## Question

I am choosing the off level of the wordline for a DRAM cell with a high-threshold buried-channel-array transistor. Pulling the wordline below ground cuts the subthreshold current but raises the gate-induced drain leakage (GIDL). With the wordline at $-x$ I model the sum as

$$I(x)=I_s\,e^{-x/a}+I_g\,e^{x/b}.$$

Which $x$ gives the least leakage? Are the two currents equal there? And does a high threshold change the answer?

## Answer

If $b\,I_s>a\,I_g$, the two currents are not equal at the optimum, unless $a=b$. They stand in the ratio $a:b$, and the optimum is

$$x_0=\frac{ab}{a+b}\,\ln\frac{b\,I_s}{a\,I_g}.$$

If $b\,I_s\le a\,I_g$, the best level among $x\ge 0$ is $x=0$, and a sufficiently high threshold leads to that case. The derivation follows.

### Premises and conventions

The transistor is n-channel. The storage node holds a high level, and the bitline is at ground, which is the zero of all voltages. The off wordline voltage is $-x$ with $x\ge 0$. Both currents are counted positive when they discharge the node.

1. **Subthreshold current.** Electrons pass from the bitline through the channel to the node. For a wordline voltage $V$ below the threshold $V_T$, take
$$I_{\rm sub}=I_T\,e^{(V-V_T)/a},\qquad a=\frac{m k_B T}{e}.$$
Here $m$ is the slope factor, $e$ the elementary charge, and $I_T$ the value of this exponential law extrapolated to $V=V_T$. Setting $V=-x$ gives
$$I_{\rm sub}(x)=I_s\,e^{-x/a},\qquad I_s=I_T\,e^{-V_T/a}.$$
2. **GIDL.** Band-to-band tunnelling where the gate overlaps the node junction delivers electrons to the node and holes to the body. Take the logarithm of this current to be linear in $x$ over the range used:
$$I_{\rm GIDL}(x)=I_g\,e^{x/b}.$$
3. **Other paths.** Any further leakage $I_J\ge 0$ from the node does not depend on $x$.
4. **Fixed parameters.** $I_s$, $I_g$, $a$ and $b$ are positive and do not depend on $x$. The currents do not depend on the node voltage while it falls by the allowed loss $\Delta V$.

The lengths of the two exponentials, $a$ and $b$, are voltages: each is the change of wordline voltage that changes its current by a factor of $e^{1}$ (here the base of natural logarithms).

### Step 1: least leakage means longest retention

Charge conservation on a storage capacitance $C$ gives

$$C\,\frac{dV_{\rm node}}{dt}=-\left[I(x)+I_J\right].$$

By premise 4 the right side is constant during the loss, so the retention time is

$$t_{\rm ret}(x)=\frac{C\,\Delta V}{I(x)+I_J}.$$

Since $I_J$ is independent of $x$, the retention time is longest exactly where $I(x)$ is least.

### Step 2: find the minimum

Differentiate the sum:

$$\frac{dI}{dx}=-\frac{I_s}{a}e^{-x/a}+\frac{I_g}{b}e^{x/b}.$$

Take out the positive factor $(I_g/b)\,e^{-x/a}$:

$$\frac{dI}{dx}=\frac{I_g}{b}\,e^{-x/a}\left[\exp\!\left(\frac{a+b}{ab}\,x\right)-\frac{b\,I_s}{a\,I_g}\right].$$

The bracket increases strictly with $x$. It vanishes at one point, found by taking the logarithm:

$$\boxed{x_0=\frac{ab}{a+b}\,\ln\frac{b\,I_s}{a\,I_g}}$$

The derivative is negative for $x<x_0$ and positive for $x>x_0$. The leakage therefore falls up to $x_0$ and rises beyond it, which makes $x_0$ the global minimum over all real $x$.

The wordline level is restricted to $x\ge 0$, so there are two cases:

- If $b\,I_s>a\,I_g$, then $x_0>0$, and the best off level is $-x_0$.
- If $b\,I_s\le a\,I_g$, then $x_0\le 0$. The leakage rises throughout $x>0$, and the best off level is ground.

### Step 3: the ratio of the currents

At $x_0$ the two terms of the derivative cancel:

$$\frac{I_{\rm sub}(x_0)}{a}=\frac{I_{\rm GIDL}(x_0)}{b}
\quad\Longrightarrow\quad
\frac{I_{\rm sub}(x_0)}{I_{\rm GIDL}(x_0)}=\frac{a}{b}.$$

What balances is the slopes of the two currents, not the currents themselves. The current with the shorter exponential length changes by a larger fraction per volt, so it is the smaller one at the optimum. The point where the currents are equal lies elsewhere if $a\ne b$: setting $I_s e^{-x/a}=I_g e^{x/b}$ gives

$$x_{\rm eq}=\frac{ab}{a+b}\ln\frac{I_s}{I_g},\qquad x_0-x_{\rm eq}=\frac{ab}{a+b}\ln\frac{b}{a}.$$

For $a<b$ the optimum is thus more negative in wordline voltage than the crossing point.

### Step 4: the least leakage

Let $w=a/(a+b)$, so that $1-w=b/(a+b)$. Form the weighted product of the two currents at any $x$:

$$I_{\rm sub}^{\,w}\,I_{\rm GIDL}^{\,1-w}
=I_s^{\,w}I_g^{\,1-w}\exp\!\left[-\frac{w x}{a}+\frac{(1-w)x}{b}\right]
=I_s^{\,w}I_g^{\,1-w}.$$

The exponent vanishes because $w/a=(1-w)/b=1/(a+b)$. At the optimum, Step 3 lets us write $I_{\rm sub}=aK$ and $I_{\rm GIDL}=bK$ with a common $K$. Inserting these in the product gives

$$K=\left(\frac{I_s}{a}\right)^{w}\left(\frac{I_g}{b}\right)^{1-w},$$

and the sum $aK+bK$ is

$$I_{\min}=(a+b)\left(\frac{I_s}{a}\right)^{a/(a+b)}\left(\frac{I_g}{b}\right)^{b/(a+b)}.$$

### Step 5: the cost of missing the optimum

Put $x=x_0+d$. The subthreshold part becomes $aK e^{-d/a}$ and the GIDL part $bK e^{d/b}$. Dividing by $I_{\min}=(a+b)K$,

$$\frac{I(x_0+d)}{I_{\min}}=\frac{a\,e^{-d/a}+b\,e^{d/b}}{a+b}.$$

Expanding for small $d$, the linear terms cancel and the quadratic terms give

$$\frac{I(x_0+d)}{I_{\min}}=1+\frac{d^2}{2ab}+O(d^3).$$

The two sides of the minimum differ if $a\ne b$. For $d>0$,

$$\frac{I(x_0-d)-I(x_0+d)}{I_{\min}}=\frac{2}{a+b}\left[a\sinh\frac{d}{a}-b\sinh\frac{d}{b}\right].$$

The function $\sinh(y)/y$ increases for $y>0$, since its power series has positive coefficients. For $a<b$ we have $d/a>d/b$, so the bracket is positive. A wordline that is not negative enough by $d$ then leaks more than one that is too negative by the same $d$.

### Step 6: what a high threshold does

Insert $I_s=I_T e^{-V_T/a}$ in the boxed result:

$$x_0=\frac{ab}{a+b}\left[\ln\frac{b\,I_T}{a\,I_g}-\frac{V_T}{a}\right]
=\frac{b}{a+b}\,(V_c-V_T),\qquad V_c=a\ln\frac{b\,I_T}{a\,I_g}.$$

Now compare transistors that differ in $V_T$ alone, with $I_T$, $I_g$, $a$ and $b$ the same. Raising the threshold by $\delta$ lowers $x_0$ by $b\delta/(a+b)$. As long as $V_T<V_c$, a negative off level pays. At $V_T\ge V_c$ the subthreshold current is already so small that any negative level increases the total, and the wordline should rest at ground.

While $x_0$ remains positive, the least leakage depends on the threshold through $I_s^{\,w}$, so

$$I_{\min}\propto e^{-V_T/(a+b)}.$$

With the wordline level re-optimised, the sum of the two currents thus falls by a factor of $e^{1}$ for each $a+b$ of added threshold, whereas the subthreshold current at a fixed level does so for each $a$.

### Numerical illustration

Take a model high-threshold buried-channel-array transistor at 360 K. All its parameters are assumed:

- slope factor $m=$ 1.3 and threshold $V_T=$ 0.75 V;
- extrapolated current at threshold $I_T=$ 100 nA;
- GIDL at zero wordline voltage $I_g=$ 0.1 fA, with $b=$ 0.15 V;
- storage capacitance $C=$ 10 fF, allowed loss $\Delta V=$ 0.2 V, and $I_J=0$.

The subthreshold parameters follow as

$$a=\frac{m k_B T}{e}=40.3\ \text{mV},\qquad I_s=I_T e^{-V_T/a}=0.838\ \text{fA}.$$

The limiting threshold is $V_c=$ 0.889 V. It exceeds $V_T$, so the optimum lies at a negative wordline voltage:

$$x_0=\frac{b}{a+b}(V_c-V_T)=109\ \text{mV}.$$

The table compares this level with a grounded wordline and with levels missed by 50 mV on either side.

| Off level | Wordline voltage (mV) | Subthreshold (fA) | GIDL (fA) | Sum (fA) | Retention (s) |
|---|---:|---:|---:|---:|---:|
| Grounded | 0 | 0.838 | 0.1 | 0.938 | 2.13 |
| Not negative enough | −59.3 | 0.193 | 0.149 | 0.341 | 5.86 |
| Optimum | −109 | 0.0557 | 0.207 | 0.263 | 7.60 |
| Too negative | −159 | 0.0161 | 0.289 | 0.305 | 6.55 |

At the optimum the subthreshold current is 0.269 times the GIDL, which equals $a/b$. In this model, moving the off level from ground to **−109 mV** lengthens the retention time by a factor of 3.57, from 2.13 s to 7.60 s.

The plot below shows the two currents and their sum against $x$, with the temperature held at 360 K, the threshold at 0.75 V and the other parameters as listed above. The currents cross at $x_{\rm eq}=$ 67.6 mV, but the sum keeps falling until $x_0=$ 109 mV, where the GIDL is already the larger of the two. The sum climbs more steeply towards ground than towards more negative wordline levels.

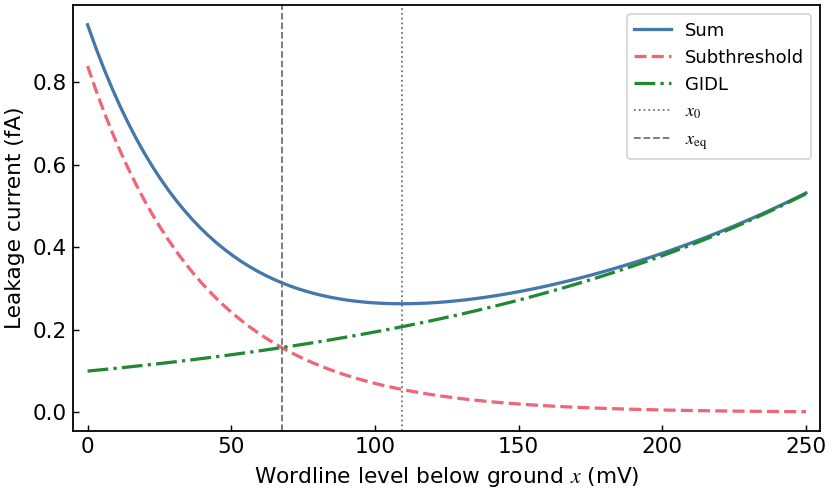

